\section*{Three-foil and the honeycomb sites of a hexagonal pillar image}

An EUV scanner (wavelength $\lambda=13.5$ nm, NA $0.33$) images a hexagonal pillar array with nearest-neighbour pitch $p=50$ nm. Its wavefront error is three-foil, $W=Z_{10}r^3\cos3\theta$ with $Z_{10}=0.2$ nm, where $r$ is the pupil radius divided by its edge value.

The model is scalar and coherent, with the zero order at the pupil centre. Relative to a unit incident field, the assumed real order amplitudes are $a_0=0.6$ and $a_1=-0.09$ for each of six first orders. The negative $a_1$ makes the pillars dark.

\textbf{Question.} How does the field difference between the two interstitial sites respond to each change below, made alone with the other parameters held?
\begin{enumerate}
\item $Z_{10}$ rises to $0.4$ nm.
\item The pitch rises to $60$ nm.
\item The array is rotated by $\pi/6$ relative to the pupil.
\item $a_0$ rises to $0.7$.
\item Wavefront tilt shifts the image.
\end{enumerate}

\subsection*{The splitting}

The first orders lie at $\theta_j=j\pi/3$, $j=0,\dots,5$, with
\begin{equation}
r=\frac{2\lambda}{\sqrt3\,p\,\mathrm{NA}},\qquad
\phi=\frac{2\pi Z_{10}r^3}{\lambda}.
\end{equation}
At both pitches $r<1<\sqrt3\,r$, so the pupil passes the first orders and blocks the next ones, at $\sqrt3\,r$. With the phase convention $e^{+2\pi iW/\lambda}$, the first orders acquire phases $(-1)^j\phi$. Pairing opposite orders gives
\begin{equation}
E(\mathbf x)=a_0+2a_1\sum_{j=0,2,4}\cos(\mathbf k_j\cdot\mathbf x+\phi).
\end{equation}
With a pillar at the origin and $\mathbf k_0$ along $x$, the sites are $\mathbf x_A=(p/(2\sqrt3),\,p/2)$ and $\mathbf x_B=-\mathbf x_A$. There all three products $\mathbf k_j\cdot\mathbf x$ equal $+2\pi/3$ or $-2\pi/3$, respectively, modulo $2\pi$. Hence
\begin{equation}
E_{A,B}=a_0-3a_1\cos\phi\mp3\sqrt3\,a_1\sin\phi,
\end{equation}
\begin{equation}
\Delta E=E_A-E_B=-6\sqrt3\,a_1\sin\phi .
\end{equation}
The magnitude is $6\sqrt3\,|a_1\sin\phi|$. Since the fields are real, the intensity difference is
\begin{equation}
\Delta I=E_A^2-E_B^2=2(a_0-3a_1\cos\phi)\,\Delta E .
\end{equation}

\subsection*{Prediction by reasoning}

Initially $\phi=0.0785$ rad, and $\Delta E>0$: site $A$ is brighter. For all phases here, $\sin\phi$ is within 1\% of $\phi$, so $\Delta E$ follows $Z_{10}r^3$.

\begin{enumerate}
\item Doubling $Z_{10}$ nearly doubles $\Delta E$. The factor is $2\cos\phi$, slightly below 2.
\item Since $r\propto1/p$, the larger pitch reduces $\Delta E$ by a factor near $0.579$.
\item The rotated orders sit where $\cos3\theta=0$. They acquire no phase, and the splitting vanishes.
\item The zero order adds equally at both sites. $\Delta E$ stays fixed, but $\Delta I$ grows with the mean field.
\item A shift carries both sites and their fields along, so $\Delta E$ between the moved sites is unchanged. Nor can tilt cancel the three-foil: its phases at $j=0,2,4$ sum to zero because $\mathbf k_0+\mathbf k_2+\mathbf k_4=0$, whereas the three-foil phases sum to $3\phi$, which lies between 0 and $2\pi$.
\end{enumerate}

\subsection*{Check by calculation}

\begin{center}
\begin{tabular}{lccc}
\hline
Condition & $\Delta E$ & $\Delta E$ / initial & $\Delta I$\\
\hline
Initial & $0.0733$ & 1 & $0.127$\\
1. Larger $Z_{10}$ & $0.146$ & $1.99$ & $0.253$\\
2. Larger pitch & $0.0425$ & $0.579$ & $0.0739$\\
3. Rotated array & 0 & 0 & 0\\
4. Larger $a_0$ & $0.0733$ & 1 & $0.142$\\
5. Added tilt & $0.0733$ & 1 & $0.127$\\
\hline
\end{tabular}
\end{center}

$\Delta I$ is in units of the incident intensity. The calculated signs and factors confirm the predictions: in this model, larger pitch weakens the splitting, rotation by $\pi/6$ removes it, and an image shift leaves it intact.

What happens to the splitting as the array turns through $\pi/6$ and beyond? The plot shows $\Delta E$ between sites $A$ and $B$, which turn with the array, for the initial condition and for $Z_{10}=0.4$ nm or $p=60$ nm changed alone, with $\lambda=13.5$ nm, $\mathrm{NA}=0.33$ and $a_1=-0.09$ held fixed. Larger $Z_{10}$ and larger pitch change the height of the curve, but all three cross zero at $\pi/6$ and then reverse sign, so that site $B$ becomes the brighter one.

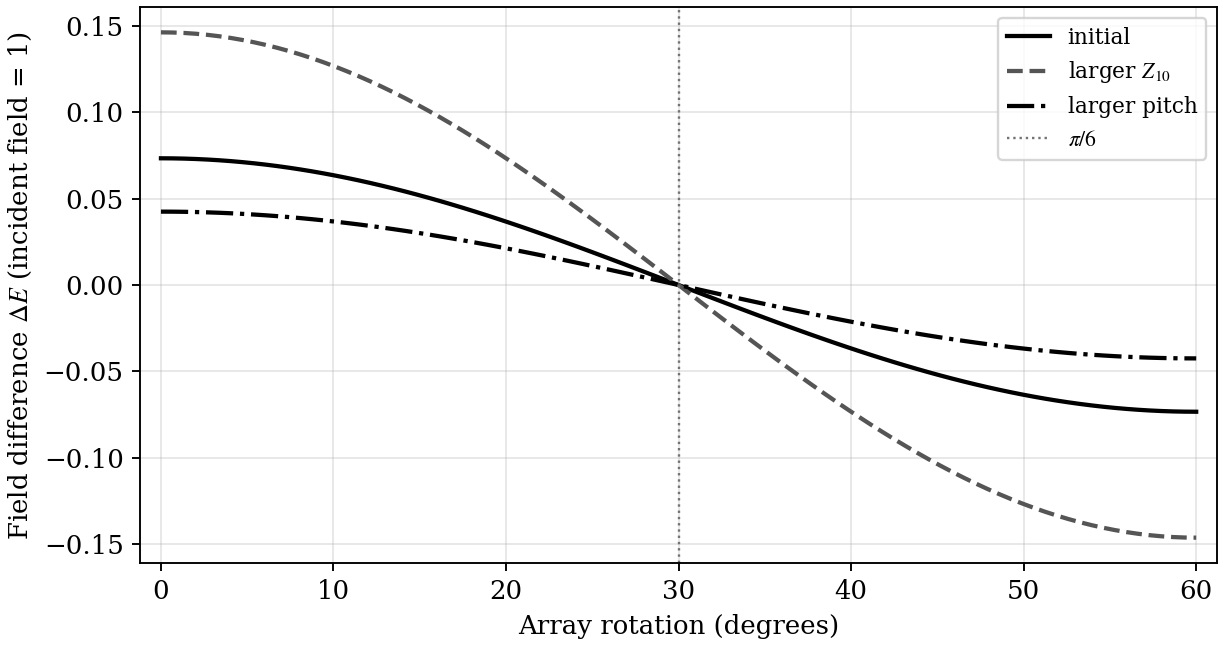

